Appendix. The impulse assumption in the modified transverse energy of a channelled ion

1. Premises and notation

A classical, non-relativistic ion of mass M moves past a single straight row of identical atoms, held fixed at z = nd with n an integer. Each atom acts through a spherically symmetric repulsive potential φ(R), which is smooth for R > 0 and falls off at least exponentially, together with its derivatives. The ion loses no energy, so E = p₀²/(2M) is constant, p₀ being its momentum far from the row.

The transverse position is the two-component vector r, of length ρ, and ∇ is the gradient with respect to r. The angle vector is ψ = p⊥/p₀, where p⊥ is the transverse momentum. Far from the row its length is the sine of the angle between path and row. The planes z = (n + 1/2)d are called midpoints. Angle brackets denote the mean over one period in z at fixed r and ψ, and integrals without limits run over the whole real axis. The potential of the row and its continuum average are

V(r, z) = Σₙ φ(√(ρ² + (z − nd)²)),   U(r) = ⟨V⟩ = (1/d) ∫ φ dz,   (1)

where φ under an integral over z stands for φ(√(ρ² + z²)). The Hessian of U is H = ∇∇U, and the continuum transverse energy is E⊥ = Eψ² + U.

Orders are counted in η = √(E⊥/E), with E growing at fixed E⊥, d and φ, and with ρ bounded away from zero. Thus ψ is of order η and 1/E is of order η².

For impulsive kicks, the quantity conserved at the midpoints through order d² is

J_imp = Eψ² + U + d²|∇U|²/(24E) − (d²/24) ψ·H·ψ.   (2)

Both d² terms are of order η². The impulse assumption is dropped below while all the premises above are kept. The resulting correction is also of order η². For non-overlapping atoms, the leading correction to the gradient term of (2) is of higher order than that term by one power of the ratio of atomic size to spacing.

2. Where the assumption enters

The impulse assumption has two parts:

(i) The whole momentum transfer from an atom is delivered in the plane of that atom, and is found by integrating the force along a line of constant r.

(ii) The ion advances along z at the constant speed v = p₀/M.

The transfer is then −(d/v)∇U. Since p₀v = 2E, the passage from one midpoint (subscript −) to the next (subscript +) consists of a drift, a kick and a drift:

r₀ = r₋ + (d/2)ψ₋,   ψ₊ = ψ₋ − dG/(2E),   r₊ = r₀ + (d/2)ψ₊,   (3)

with G = ∇U(r₀). The assumption is used in writing (3), and the rest of the derivation of (2) is a Taylor expansion. In terms of the mean angle ψ₀ = (ψ₋ + ψ₊)/2,

ψ± = ψ₀ ∓ dG/(4E),   r± = r₀ ± (d/2)ψ₀ − d²G/(8E).

The kinetic term Eψ² changes by −d ψ₀·G. The change of U, expanded about r₀, begins with +d ψ₀·G, and these two cancel. What remains, with all derivatives taken at r₀, is

ΔE⊥ = (d³/24)(ψ₀·∇)³U − d³ ψ₀·H·G/(8E) + O(η⁵).   (4)

Over the same step, and to the same order,

Δ(|∇U|²/E) = 2d ψ₀·H·G/E,
Δ(ψ·H·ψ) = d (ψ₀·∇)³U − d ψ₀·H·G/E.

Multiply the first by d²/24 and the second by −d²/24, and add both to (4). The third derivatives cancel, and the coefficient of d³ ψ₀·H·G/E is −1/8 + 1/12 + 1/24 = 0. Hence J_imp changes by O(η⁵) per atom, whereas E⊥ changes by O(η³).

3. The invariant without the assumption

Let the ion now move in the full potential V(r, z). Energy conservation fixes its longitudinal momentum as p₀σ, where

σ = √(1 − ψ² − V/E).

We require σ > 0, so that z can serve as the independent variable. With D the derivative with respect to z along the path, Newton's equations become

Dr = ψ/σ,   Dψ = −∇V/(2Eσ).   (5)

Part (i) of the assumption amounts to replacing V in (5) by d U Σₙ δ(z − nd), and part (ii) to setting σ = 1. Neither replacement is made in what follows.

Write V = U + Ṽ, so that ⟨Ṽ⟩ = 0, and define two periodic functions A and S by

∂A/∂z = Ṽ,   ∂S/∂z = A,   ⟨A⟩ = ⟨S⟩ = 0.

The potential is even in z about each atom and about each midpoint. Therefore S is even and A is odd about these planes, and A vanishes on them.

Expanding 1/σ gives, for any function of r, ψ and z,

D = ∂/∂z + L + [(E⊥ + Ṽ)/(2E)] L + O(η⁵),
L = ψ·∇ − (1/(2E)) ∇V·∂/∂ψ.   (6)

The operator L raises the order by one power of η, and the third term of D raises it by three. We seek an invariant E⊥ + j₁ + j₂ + j₃, where jₙ is of order ηⁿ and periodic in z, and we set its derivative to zero order by order.

First order. Since LE⊥ = −ψ·∇Ṽ, the condition ∂j₁/∂z = −LE⊥ is met by

j₁ = ψ·∇A.

Second order. The condition is ∂j₂/∂z = −Lj₁, with

Lj₁ = ψ·(∇∇A)·ψ − ∇U·∇A/(2E) − ∇Ṽ·∇A/(2E).

Because ∇Ṽ·∇A is the z derivative of |∇A|²/2, each term can be integrated:

j₂ = −ψ·(∇∇S)·ψ + ∇U·∇S/(2E) + |∇A|²/(4E) + F(r).   (7)

The function F does not depend on z and is fixed at the next order.

Third order. The condition is

∂j₃/∂z = −Lj₂ + (E⊥ + Ṽ) ψ·∇Ṽ/(2E).

A periodic j₃ exists if the right side has zero mean. The part of L that does not contain Ṽ contributes ψ·∇[⟨|∇A|²⟩/(4E) + F] to ⟨Lj₂⟩, since the terms linear in S average to zero. The part that contains Ṽ contributes

⟨∇Ṽ·(∇∇S)·ψ⟩/E = −⟨∇A·(∇∇A)·ψ⟩/E = −ψ·∇⟨|∇A|²⟩/(2E),

after an integration by parts in z. The last term of the condition, which comes from 1/σ, has the mean ψ·∇⟨Ṽ²⟩/(4E). The mean of the right side therefore vanishes for

F = [⟨|∇A|²⟩ + ⟨Ṽ²⟩]/(4E).   (8)

The right side is even about the atoms and the midpoints, so j₃ can be chosen odd, and it then vanishes at the midpoints, as j₁ does. The fourth-order remainder in the derivative of the invariant is Lj₃ + (E⊥ + Ṽ)Lj₁/(2E). It is odd in z and integrates to zero over a period at fixed r and ψ. Thus, with Sₘ the value of S at a midpoint, the quantity

J = Eψ² + U − ψ·(∇∇Sₘ)·ψ + ∇U·∇Sₘ/(2E) + [⟨|∇A|²⟩ + ⟨Ṽ²⟩]/(4E)   (9)

changes by O(η⁵) from one midpoint to the next under the motion (5). Any function of an invariant is again an invariant, so a normalisation is needed before J and J_imp are compared. It is supplied by the fact that both reduce to Eψ² far from the row.

To evaluate (9), put g = 2π/d and expand the potential in harmonics:

Ṽ = 2 Σₖ Vₖ cos(kgz),   Vₖ(r) = (1/d) ∫ φ cos(kgz) dz.

Here and below, sums over k run over the positive integers. Integrating twice in z and averaging gives

Sₘ = 2 Σₖ (−1)ᵏ⁺¹ Vₖ/(kg)²,
⟨|∇A|²⟩ = 2 Σₖ |∇Vₖ|²/(kg)²,
⟨Ṽ²⟩ = 2 Σₖ Vₖ².   (10)

Part (i) of the assumption sets every Vₖ equal to U. The sums Σ(−1)ᵏ⁺¹/k² = π²/12 and Σ1/k² = π²/6 then give Sₘ = d²U/24 and ⟨|∇A|²⟩ = d²|∇U|²/12. Part (ii) removes ⟨Ṽ²⟩, which entered through 1/σ. With both, (9) reduces to (2), each of the two gradient terms supplying d²|∇U|²/(48E). The correction for dropping the assumption is therefore

δJ = J − J_imp,

with J given by (9) and (10).

4. The first correction in the size of the atom

A closed form for δJ follows under one further premise, used in this section: the atoms do not overlap, that is, φ vanishes for R ≥ d/2. The sums in (10) can then be done under the integrals with the Fourier series

2 Σₖ (−1)ᵏ⁺¹ cos(kgξ)/(kg)² = d²/24 − ξ²/2   for |ξ| ≤ d/2,
2 Σₖ cos(kgξ)/(kg)² = d²/12 − d|ξ|/2 + ξ²/2   for |ξ| ≤ d.

Let f(z) = ∂φ/∂ρ at fixed z, which is even in z, and define

μ = (1/d) ∫ z² φ dz,   N = ∫ φ² dz,   Γ = (1/2) ∫∫ |z − z′| f(z) f(z′) dz dz′.

The first series is used with ξ = z. The second is used with ξ = z − z′, and the cross term zz′ in ξ² drops out because f is even. The results are

Sₘ = d²U/24 − μ/2,
⟨|∇A|²⟩ = d²|∇U|²/12 − Γ/d + ∇U·∇μ,
⟨Ṽ²⟩ = N/d − U².

On substitution in (9) the two terms in ∇U·∇μ cancel, leaving

δJ = (N − Γ)/(4Ed) − U²/(4E) + (1/2) ψ·(∇∇μ)·ψ.   (11)

Spherical symmetry reduces both Γ and μ, since it implies z f = ρ ∂φ/∂z. Let P(z) be the integral of f from 0 to z, and P∞ its limit at large z. The factor |z − z′| is the length of the interval between z and z′. Hence Γ is the integral, over a dividing point, of the integral of f below that point times the integral of f above it. These factors are P∞ + P and P∞ − P. Two integrations by parts give

Γ = ∫ (P∞² − P²) dz = 2 ∫ z f P dz = 2ρ ∫ P (∂φ/∂z) dz = −2ρ ∫ f φ dz = −ρ ∂N/∂ρ.

In the same way ∂μ/∂ρ = (ρ/d) ∫ z (∂φ/∂z) dz = −ρU, so that ∇μ = −U r. Equation (11) becomes δJ = δ₁ + δ₂ + δ₃, with

δ₁ = [1/(4Ed)] ∂(ρN)/∂ρ,
δ₂ = −U²/(4E),
δ₃ = −(1/2) [ψ²U + (ψ·r)(ψ·∇U)].   (12)

These terms are ordered by their dependence on d for a given atom. Since U is proportional to 1/d, the gradient term of (2),

T = d²|∇U|²/(24E),

does not depend on d. The ratio δ₁/T is then proportional to 1/d, while δ₂/T and the ratio of δ₃ to the Hessian term of (2) are proportional to 1/d². The terms δ₁ and δ₂, which do not depend on ψ, correct T, and δ₃ corrects the Hessian term. The first correction to T in the ratio of atomic size to spacing is thus δ₁.

Both parts of the assumption contribute to δ₁. The term −Γ/(4Ed) arises from the spread of the force along z, and N/(4Ed) from the change of longitudinal speed. The sign of their sum follows on writing φ = χ(R)/R and substituting z = ρ sinh t:

ρN = ∫ χ(ρ cosh t)² dt/cosh t,
δ₁ = [1/(4Ed)] ∫ (∂χ²/∂R) dt,   (13)

where the derivative is taken at R = ρ cosh t. If χ is positive and decreases with R, δ₁ is negative. For constant χ, which is the unscreened Coulomb form, the integral in (13) vanishes: the two contributions cancel, so they have to be kept together.

5. Size of the correction for boron along Si <110>

Take boron (Z₁ = 5) at E = 100 keV and a row of silicon atoms (Z₂ = 14). The <110> string is represented by a model row with an assumed spacing d = 3.8 Å and the model potential

φ = (C/R) exp(−R/a),   C = Z₁Z₂e²/(4πε₀) = 1008 eV Å,

with an assumed screening length a = 0.3 Å. Here e is the elementary charge and ε₀ the vacuum permittivity. All the numbers below belong to this model. The ion mass does not enter, because (5) contains E alone.

Put x = ρ/a, qₖ = √(1 + (kga)²) and U₀ = 2C/d = 531 eV, and let K₀ and K₁ be the modified Bessel functions of the second kind. The cosine transform of the potential gives

U = U₀ K₀(x),   Vₖ = U₀ K₀(qₖx).

Equation (13), with χ = C exp(−R/a) and ∫ exp(−2x cosh t) dt = 2K₀(2x), gives δ₁. Together with T it reads

T = C² K₁(x)²/(6Ea²),   δ₁ = −C² K₀(2x)/(Eda),
δ₁/T = −6 (a/d) K₀(2x)/K₁(x)².   (14)

The ratio contains neither E nor C. At a given distance from the row, raising the energy therefore reduces T and its correction in the same proportion.

The exponential tails of this potential overlap, so the premise of section 4 is not strictly met, and (12) has to be compared with (9) and (10), which do not need it. At ψ = 0 these give

δJ = [U₀²/(2E)] Σₖ { [2(−1)ᵏ⁺¹ qₖ K₁(x) K₁(qₖx) + qₖ² K₁(qₖx)²]/(kga)² + K₀(qₖx)² } − T.   (15)

The table lists the terms at ψ = 0, where δ₃ vanishes, for three distances from the row. The sum in (15) is carried to k = 10.

Quantity | ρ = 0.5 Å | ρ = 0.75 Å | ρ = 1.0 Å
U (eV) | 91.6 | 33.1 | 12.6
T (meV) | 904 | 103 | 13.8
δ₁ (meV) | −211 | −32.9 | −5.41
δ₂ (meV) | −21.0 | −2.74 | −0.395
δ₁ + δ₂ (meV) | −232 | −35.6 | −5.80
δJ from (15) (meV) | −232 | −35.6 | −5.78
δJ/T (%) | −25.6 | −34.6 | −42.1
δJ/U (%) | −0.25 | −0.11 | −0.046

At all three distances the closed form δ₁ + δ₂ agrees with (15) to within 1%, and δ₁ makes up more than four fifths of the correction. At ρ = 0.5 Å, δ₁ is the sum of −268 meV from the spread of the force and +56.8 meV from the change of longitudinal speed.

The plot below shows δ₁, δ₂ and their sum as percentages of the gradient term T against the distance from the row, for d = 3.8 Å and a = 0.3 Å, with the three tabulated values from (15) at ψ = 0 as points. Both terms are negative, and δ₁ dominates over the whole range. The fraction of T that they remove does not depend on E and grows with ρ, although the correction itself falls rapidly.

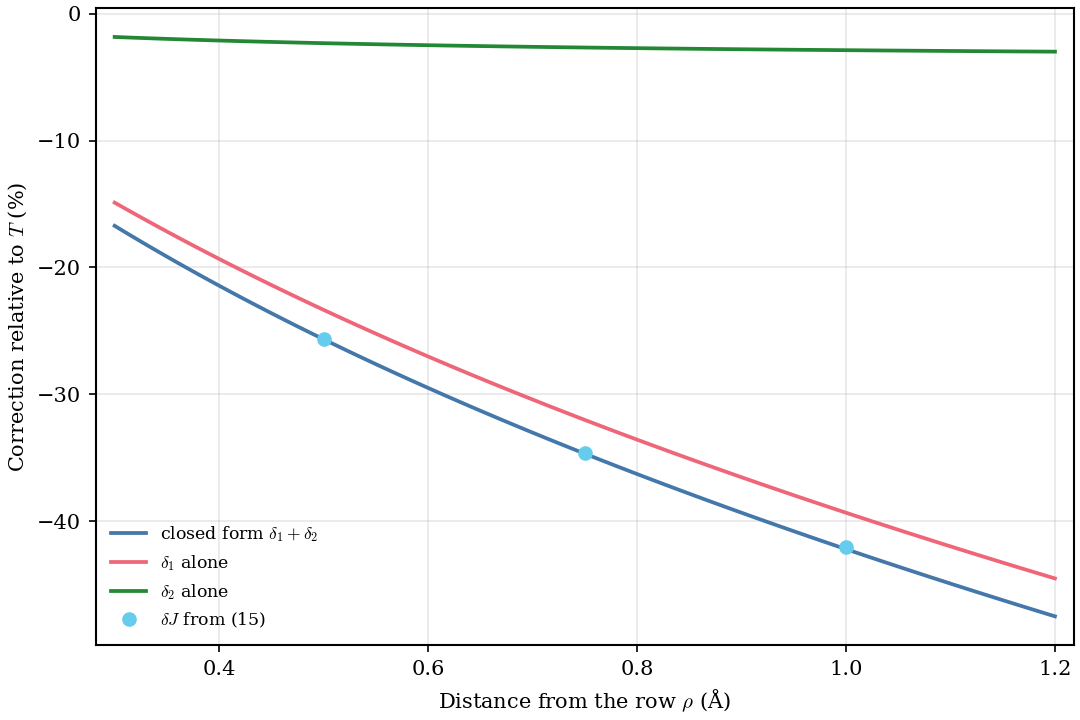

The term δ₁ can be checked against the scattering by a single atom. It depends on ρ alone and so adds to U. Using U + δ₁ in the kick of (3) gives the deflection

θ = λK₁(x) − λ²K₁(2x),   λ = C/(Ea) = 0.0336.

The classical deflection by one fixed centre at impact parameter ρ is

θ = π − 2ρ ∫ R⁻² [1 − ρ²/R² − φ(R)/E]^(−1/2) dR,

where this integral runs from the turning point to infinity. At ρ = 0.5 Å it differs from the impulse value λK₁(x) = 7.37 mrad by −30.4 μrad, and the term −λ²K₁(2x) is −30.5 μrad. The two differences agree to within 2%.

To find the effect on a trajectory, consider an ion that moves in a plane containing the row and turns at a midpoint, with ψ = 0 at the distance ρ₁ = 0.5 Å. It passes a number of atoms of order 1/η within the range of the potential, so J changes by O(η⁴) over the encounter. Through order η², its angle ψ∞ far from the row then satisfies

Eψ∞² = U + T + δJ,   (16)

with the right side taken at ρ₁. This gives ψ∞ = 30.4 mrad. To first order in δJ, dropping the impulse assumption changes the angle needed to reach ρ₁ by the fraction δJ/(2U) = −0.13%. At fixed ψ∞ it instead shifts the turning distance by δJ/|∇U| = −6.0 × 10⁻⁴ Å, so the ion comes closer to the row than the impulsive kicks predict.

The term δ₃ acts on the way in and out, where ψ is radial and nonzero. For radial ψ the Hessian term of (2) and its correction are

−(d²/24) ψ² (U₀/a²) [K₀(x) + K₁(x)/x]   and   δ₃ = (1/2) ψ² U₀ [xK₁(x) − K₀(x)].

At ρ = 0.75 Å the same ion has, to leading order, Eψ² = U(ρ₁) − U(ρ) = 58.5 eV. The Hessian term is then −191 meV and δ₃ is +19.0 meV, which reduces the magnitude of that term by 10%. The gradient term at the same distance is reduced by the larger fraction 35%.

For this model row at 100 keV, at the three distances from 0.5 to 1.0 Å, dropping the impulse assumption thus changes the conserved transverse energy at a turning point by less than 1%, but it removes between a fifth and a half of the term d²|∇U|²/(24E) by which (2) differs there from the continuum value.